# Mass-scaled Jacobi coordinates and the skew angle

**Premises.** Three atoms A, B and C are nonrelativistic point masses on a line, at positions $x_A\le x_B\le x_C$. No external force acts. The potential $V$ is a function of the bond lengths $r_{AB}=x_B-x_A$ and $r_{BC}=x_C-x_B$, and it is taken to preserve the order of the atoms. A dot denotes a time derivative. We write $m_{AB}=m_A+m_B$, $m_{BC}=m_B+m_C$ and $M=m_A+m_B+m_C$. Multiplying out gives an identity that is needed several times:

$$m_{AB}\,m_{BC}=m_Am_C+m_BM. \tag{1}$$

## Problem 1. A kinetic energy without a cross term

Separate the motion of the centre of mass. Express the remaining kinetic energy $T$ first in Jacobi coordinates and then in bond lengths.

**Solution.**

*One identity, used twice.* For two masses with velocities $v_1$ and $v_2$,

$$m_1v_1^2+m_2v_2^2=\frac{(m_1v_1+m_2v_2)^2}{m_1+m_2}+\frac{m_1m_2}{m_1+m_2}(v_2-v_1)^2. \tag{2}$$

Apply this to B and C, and then to A and a mass $m_{BC}$ placed at the centre of mass of BC. The two relative coordinates that appear are the Jacobi coordinates of the arrangement A + BC:

$$r=x_C-x_B,\qquad R=\frac{m_Bx_B+m_Cx_C}{m_{BC}}-x_A.$$

The overall centre of mass $X$ contributes $\tfrac12M\dot X^2$. This term is constant because $V$ does not depend on $X$, and we drop it. What remains is

$$T=\tfrac12\mu_{A,BC}\dot R^2+\tfrac12\mu_{BC}\dot r^2,\qquad \mu_{A,BC}=\frac{m_Am_{BC}}{M},\quad \mu_{BC}=\frac{m_Bm_C}{m_{BC}}. \tag{3}$$

*What goes wrong with bond lengths.* The definitions give $r=r_{BC}$ and $R=r_{AB}+(m_C/m_{BC})\,r_{BC}$. Insert these in (3) and simplify the coefficient of $\dot r_{BC}^2$ with (1):

$$T=\frac{m_Am_{BC}\,\dot r_{AB}^2+2m_Am_C\,\dot r_{AB}\dot r_{BC}+m_Cm_{AB}\,\dot r_{BC}^2}{2M}. \tag{4}$$

> With the bond lengths on perpendicular axes, the cross term keeps $T$ from being proportional to the squared speed of the point that represents the system. Jacobi coordinates remove the cross term, but they leave a separate mass for each axis.

## Problem 2. One mass for both axes

Put $Q=d\,R$ and $q=r/d$ with a positive number $d$. Choose $d$ so that both coordinates carry the same mass $\mu$, and write the equations of motion.

**Solution.**

*Why a fourth root.* In the new coordinates (3) reads

$$T=\tfrac12\frac{\mu_{A,BC}}{d^2}\dot Q^2+\tfrac12\mu_{BC}\,d^2\,\dot q^2.$$

One mass is divided by $d^2$ and the other is multiplied by $d^2$, so equating them fixes $d^4$. Their product does not depend on $d$, so the common mass is their geometric mean. The factor $m_{BC}$ cancels in that product:

$$d=\left(\frac{\mu_{A,BC}}{\mu_{BC}}\right)^{1/4},\qquad \mu=\sqrt{\mu_{A,BC}\,\mu_{BC}}=\sqrt{\frac{m_Am_Bm_C}{M}}. \tag{5}$$

An equivalent form, used below, is $d^2=\mu/\mu_{BC}$.

*What "one particle" means.* With $T=\tfrac12\mu(\dot Q^2+\dot q^2)$, Lagrange's equations are $\mu\ddot Q=-\partial V/\partial Q$ and $\mu\ddot q=-\partial V/\partial q$. These are Newton's equations for a single particle of mass $\mu$ in a plane. In quantum mechanics (3) gives the kinetic operator $-\tfrac12\hbar^2(\partial_R^2/\mu_{A,BC}+\partial_r^2/\mu_{BC})$. Since $\partial_R=d\,\partial_Q$ and $\partial_r=\partial_q/d$, the Hamiltonian becomes

$$\hat H=-\frac{\hbar^2}{2\mu}\left(\frac{\partial^2}{\partial Q^2}+\frac{\partial^2}{\partial q^2}\right)+V. \tag{6}$$

> *Why this mass and no other.* Any mass $m_0$ can be made the common one by using $R\sqrt{\mu_{A,BC}/m_0}$ and $r\sqrt{\mu_{BC}/m_0}$ as coordinates. Areas are then multiplied by $\mu/m_0$. The choice $m_0=\mu$ preserves them, so a wave function normalised in $(R,r)$ stays normalised in $(Q,q)$.

## Problem 3. The skew angle

Find the part of the $(Q,q)$ plane in which both bond lengths are non-negative. Evaluate its opening angle for chains that mix hydrogen and deuterium, with the given masses 1.008 amu and 2.014 amu.

**Solution.**

*Undo the scaling.* We have $r_{BC}=d\,q$ and $r_{AB}=Q/d-(m_C/m_{BC})\,d\,q$. From $d^2=\mu/\mu_{BC}$ it follows that $d^2m_C/m_{BC}=\mu/m_B$, so

$$r_{BC}=d\,q,\qquad r_{AB}=\frac1d\left(Q-\frac{\mu}{m_B}\,q\right). \tag{7}$$

The boundary $r_{BC}=0$ is the positive $Q$ axis. The boundary $r_{AB}=0$ is the ray $q=(m_B/\mu)\,Q$. The allowed region is the wedge between them, and its opening is the skew angle $\beta$:

$$\tan\beta=\frac{m_B}{\mu}=\sqrt{\frac{m_BM}{m_Am_C}},\qquad 0<\beta<\frac{\pi}{2}. \tag{8}$$

*The other forms of the same angle.* From $\cos^2\beta=1/(1+\tan^2\beta)$ and (1),

$$\cos^2\beta=\frac{m_A}{m_{AB}}\,\frac{m_C}{m_{BC}},\qquad \sin^2\beta=\frac{m_BM}{m_{AB}\,m_{BC}}. \tag{9}$$

Each factor of $\cos^2\beta$ grows with its end mass and falls with $m_B$. A heavier end atom therefore closes the wedge, and a heavier middle atom opens it. At fixed end masses, $\beta\to0$ as $m_B\to0$ and $\beta\to\pi/2$ as $m_B\to\infty$. Equations (5) and (8) give:

| A + BC | $\mu$ (amu) | $d$ | $\beta$ (degrees) |
|---|---|---|---|
| D + HD | 0.901 | 1.16 | 48.2 |
| D + HH | 0.713 | 1.19 | 54.7 |
| H + DD | 0.901 | 0.946 | 65.9 |
| H + DH | 0.713 | 1.03 | 70.5 |

> *Which axes are skewed.* The $Q$ and $q$ axes are perpendicular. The angle $\beta$ lies between the lines of constant $r_{BC}$, along which the reactants approach, and the lines of constant $r_{AB}$, along which the products AB + C separate.

> *Where the cross term went.* Divide half the cross coefficient in (4) by the geometric mean of the other two coefficients. The result is $\sqrt{m_Am_C/(m_{AB}m_{BC})}=\cos\beta$. Equation (4) is thus the squared length of a velocity resolved along two axes that meet at the angle $\beta$.

## Problem 4. From reactant to product coordinates

Construct scaled Jacobi coordinates $(Q',q')$ for the arrangement AB + C. Show that they follow from $(Q,q)$ by an orthogonal transformation.

**Solution.**

*Fix the signs first.* We take both product coordinates to be non-negative in the wedge:

$$r'=r_{AB},\qquad R'=x_C-\frac{m_Ax_A+m_Bx_B}{m_{AB}}=r_{BC}+\frac{m_A}{m_{AB}}\,r_{AB}.$$

Their reduced masses are $\mu_{AB}=m_Am_B/m_{AB}$ and $\mu_{C,AB}=m_Cm_{AB}/M$. The product of these is again $m_Am_Bm_C/M$, so both arrangements share the same $\mu$. Put $Q'=d'R'$ and $q'=r'/d'$, with $d'=(\mu_{C,AB}/\mu_{AB})^{1/4}$, or $d'^2=\mu/\mu_{AB}$.

*The link between the two scale factors.* Equations (8) and (9) give

$$(d\,d')^2=\frac{\mu^2}{\mu_{BC}\,\mu_{AB}}=\frac{m_{AB}\,m_{BC}}{m_BM}=\frac{1}{\sin^2\beta},\qquad d'^2\frac{m_A}{m_{AB}}=\frac{\mu}{m_B}=\cot\beta.$$

With these and (7),

$$q'=\frac{Q-q\cot\beta}{d\,d'}=Q\sin\beta-q\cos\beta,$$

$$Q'=\frac{q}{\sin\beta}+q'\cot\beta=Q\cos\beta+q\sin\beta.$$

In matrix form,

$$\begin{pmatrix}Q'\\ q'\end{pmatrix}=O\begin{pmatrix}Q\\ q\end{pmatrix},\qquad O=\begin{pmatrix}\cos\beta&\sin\beta\\ \sin\beta&-\cos\beta\end{pmatrix}. \tag{10}$$

The columns of $O$ are perpendicular unit vectors, so $O$ is orthogonal. It preserves lengths and the Laplacian, and (6) has the same form in either arrangement.

*Rotation or reflection?* Here $\det O=-1$. Writing $Q=\rho\cos\theta$ and $q=\rho\sin\theta$ turns (10) into $Q'=\rho\cos(\beta-\theta)$ and $q'=\rho\sin(\beta-\theta)$. The map $\theta\to\beta-\theta$ is the reflection in the bisector of the wedge. The opposite convention $r'=x_A-x_B$ reverses the second row of $O$ and makes it a rotation of the axes through $\beta$. The sign of the determinant is therefore a matter of convention.

> *What the common radius measures.* Identity (2) holds for positions as well as for velocities. Hence $\mu\rho^2=\mu_{A,BC}R^2+\mu_{BC}r^2=\sum_i m_i(x_i-X)^2$. The hyperradius $\rho$ measures the moment of inertia about the centre of mass, which refers to no arrangement.

> *What carries over to three dimensions.* Equation (10) rests on linear relations between positions, and these hold for each Cartesian component. The same $O$ therefore connects the scaled Jacobi vectors of three atoms in space.

## Problem 5. What the angle does to the energy

As a model, let neighbouring atoms move classically and collide elastically at a fixed contact distance, with no other force. Atom A approaches with speed $v$, while B and C are at rest and not in contact. Follow the first two impacts, and decide whether a third occurs.

**Solution.**

*The walls are mirrors.* The two contact conditions are straight walls parallel to the edges of the wedge. The force of a wall is normal to it. Because both axes carry the same mass, the tangential velocity is unchanged, and energy conservation reverses the normal velocity. Measure the direction of motion $\varphi$ from the $Q$ axis. A wall at angle $\gamma$ then sends $\varphi$ to $2\gamma-\varphi$.

*First impact.* The particle arrives with $\varphi=\pi$ and speed $u=d\,v$. Its energy is the collision energy $E=\tfrac12\mu u^2=\tfrac12\mu_{A,BC}v^2$. It meets the AB wall, for which $\gamma=\beta$, and leaves with $\varphi=2\beta-\pi$:

$$(\dot Q,\dot q)=-u\,(\cos2\beta,\ \sin2\beta),\qquad \frac{E_{BC}}{E}=\sin^2 2\beta. \tag{11}$$

Here $E_{BC}=\tfrac12\mu\dot q^2$ is the energy of relative motion of B and C.

*Second impact.* Since $\sin2\beta>0$, $\dot q$ is negative and the particle reaches the BC wall, for which $\gamma=0$. This impact reverses $\dot q$. Applying (10) to the new velocity gives

$$(\dot Q',\dot q')=-u\,(\cos3\beta,\ \sin3\beta),\qquad \frac{E_{AB}}{E}=\sin^2 3\beta, \tag{12}$$

where $E_{AB}=\tfrac12\mu\dot q'^2$ is the energy of relative motion of A and B.

*Is there a third?* B and C are now separating. A and B meet again if $\dot q'<0$, which for an acute $\beta$ means $\beta<\pi/3$. For $\beta\ge\pi/3$ the encounter ends after two impacts. In this model the first two chains of the table have a third impact, and the last two do not.

The fraction $E_{BC}/E$ after the first impact falls from its maximum of 1 at $\beta=\pi/4$, while the fraction $E_{AB}/E$ after the second vanishes at $\beta=\pi/3$ and rises on either side. The curves show (11) and (12), which do not depend on $E$, over a range of skew angles that includes all four chains of the table. To the right of the marked line $E_{AB}$ is the final energy of relative motion of A and B; to the left a third impact follows.

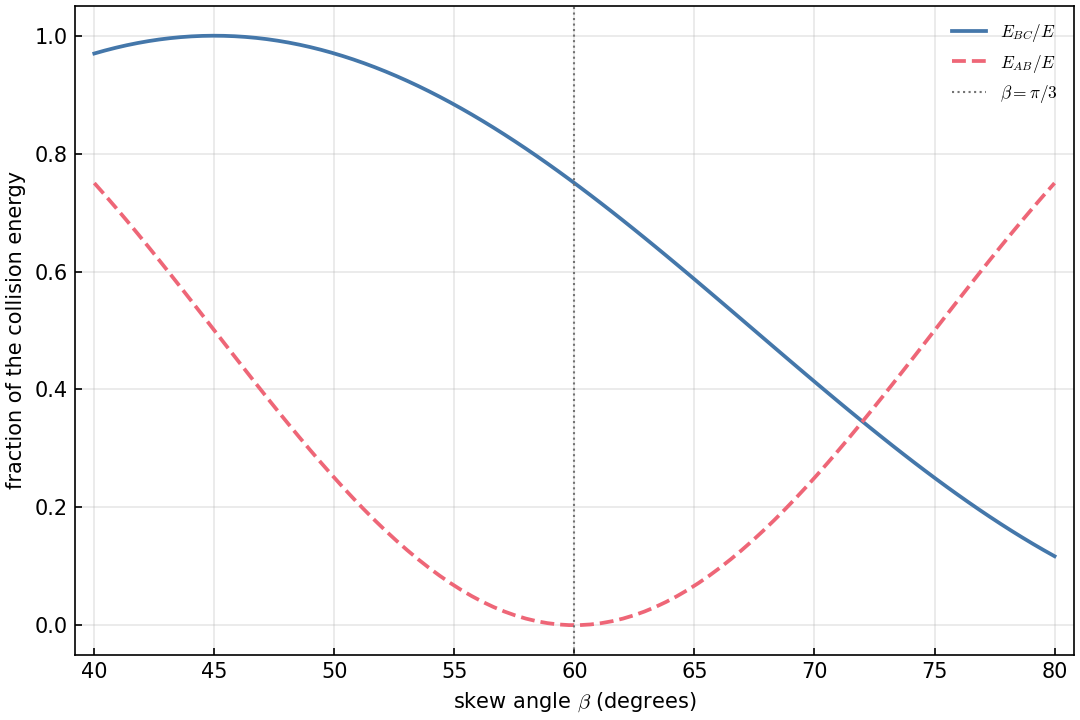

> The three masses enter the energy fractions (11) and (12) through the single number $\beta$.

## Problem 6. H + H₂

Take three atoms of mass $m=$ 1.008 amu.

(a) Find $d$, $\mu$, $\beta$ and $O$.

(b) A model potential has reactant and product valleys at an assumed bond length $r_e=$ 0.75 Å. It has a saddle point where both bonds have the assumed length $r_s=$ 0.9 Å. Locate these features in the wedge.

(c) Apply the model of Problem 5 at the collision energy $E=$ 0.5 eV.

**Solution.**

*(a) The constants.* The reduced masses are $\mu_{A,BC}=2m/3$ and $\mu_{BC}=m/2$, and the product arrangement has the same pair. Equation (5) gives $d=d'=(4/3)^{1/4}=$ 1.075 and $\mu=m/\sqrt3=$ 0.582 amu. Equation (8) gives $\tan\beta=\sqrt3$, so $\beta=\pi/3$, or 60°, whatever the value of $m$. The transformation (10) is

$$O=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix}.$$

> *Without the scaling.* The unscaled coordinates obey $R'=\tfrac12R+\tfrac34r$ and $r'=R-\tfrac12r$. The columns of this map have the scalar product $-1/8$, so it is not orthogonal. In the $(R,r)$ plane the edge $r_{AB}=0$ has slope 2 and lies at 63.4°, which differs from the skew angle.

*(b) The model surface.* The reactant valley runs along $q=r_e/d=$ 0.698 Å, parallel to the $Q$ axis. The product valley runs at the same distance from the other edge. At the saddle point $R=\tfrac32r_s$ and $r=r_s$, so $Q=$ 1.45 Å and $q=$ 0.838 Å. Its polar angle obeys $\tan\theta=2/(3d^2)=1/\sqrt3$, so $\theta=\pi/6=\beta/2$. The saddle point lies on the bisector and has the same coordinates in both arrangements. The moment of inertia there is $2mr_s^2$, which gives $\rho=12^{1/4}\,r_s=$ 1.68 Å.

*(c) The encounter.* The approach speed is $v=\sqrt{2E/\mu_{A,BC}}=$ 1.20 × 10⁴ m/s, and the particle in the wedge moves at $u=d\,v=$ 1.29 × 10⁴ m/s. By (11), the first impact puts the fraction $\sin^2(2\pi/3)=3/4$ of the collision energy, or 0.375 eV, into the relative motion of B and C. By (12), the second impact leaves $\dot Q'=u$ and $\dot q'=0$. The particle departs parallel to the product edge, with the whole of $E$ in the translation of C relative to AB.

*The same encounter, atom by atom.* Equal masses exchange velocities in an elastic collision on a line. In the frame where B and C start at rest, the velocities of A, B and C therefore pass from $(v,0,0)$ through $(0,v,0)$ to $(0,0,v)$. The final state has $\dot r'=0$ and $\dot R'=v$, that is, $\dot q'=0$ and $\dot Q'=u$. The two impacts among three hydrogen atoms are two reflections of one particle of mass $m/\sqrt3$ in a wedge of 60°.